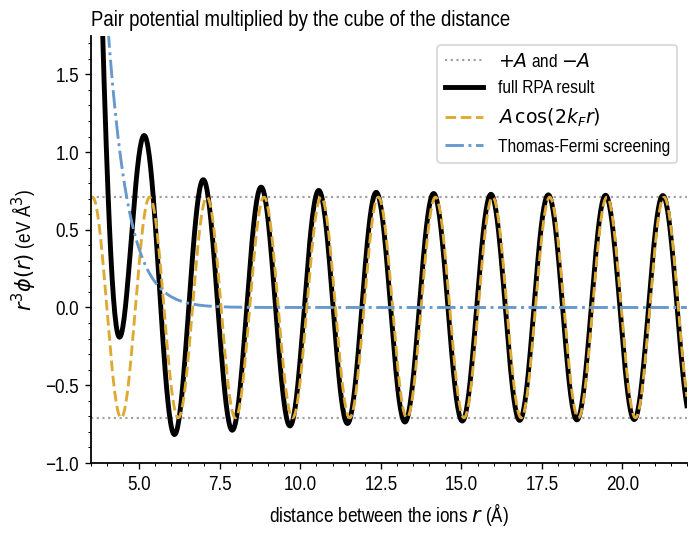

**Claim.** In a metal with a sharp spherical Fermi surface of radius $k_F$, the ion pair potential tends to $\phi(r)=A\cos(2k_Fr)/r^3$ at large $r$.

**Derivation.** The radial Fourier transform has the form

$$\phi(r)=\frac1r\int_0^\infty K(q)\sin(qr)\,dq .$$

Perfect screening at long wavelengths keeps $K$ smooth near $q=0$. Its only singularity is at $q=2k_F$, the largest wave vector that joins two points of the Fermi sphere. With $t=q-2k_F$, the leading singular term is $-c\,t\ln|t|$, where $c>0$. Smooth parts decay faster than any power of $r$. For the singular term, set $s=rt$:

$$\int t\ln|t|\,e^{irt}dt=\frac1{r^2}\int s\,(\ln|s|-\ln r)\,e^{is}ds .$$

The $\ln r$ term multiplies a polynomial, so it adds no tail. The rest, with a convergence factor, gives $-i\pi/r^2$. Taking the imaginary part after multiplication by $-c\,e^{2ik_Fr}$, and restoring $1/r$, proves the claim with $A=\pi c$. $\square$

**Test.** The black curve is a zero-temperature random-phase calculation for a model trivalent metal, not a named element. Compare its crests near 10.6 and 21.3 Å. The distance has doubled; an $r^{-4}$ tail would have halved the plotted height. Now count the periods between these crests and divide 10.7 Å by that number. The resulting period, $\pi/k_F$, gives $k_F\approx1.8$ Å$^{-1}$, and hence an electron density $k_F^3/3\pi^2\approx0.2$ Å$^{-3}$. The blue curve uses a response without the singularity, and its tail vanishes.

**New case.** Choose an ion core whose potential $v(q)$ passes linearly through zero at $2k_F$. What happens to the crests? Since $K$ contains $v^2$, the singularity gains a factor $t^2$ and becomes $t^3\ln|t|$. The same substitution now gives $r^{-4}$, so $\phi\propto r^{-5}$. On these axes, each doubling of a large distance would reduce the crests to a quarter, with their spacing unchanged.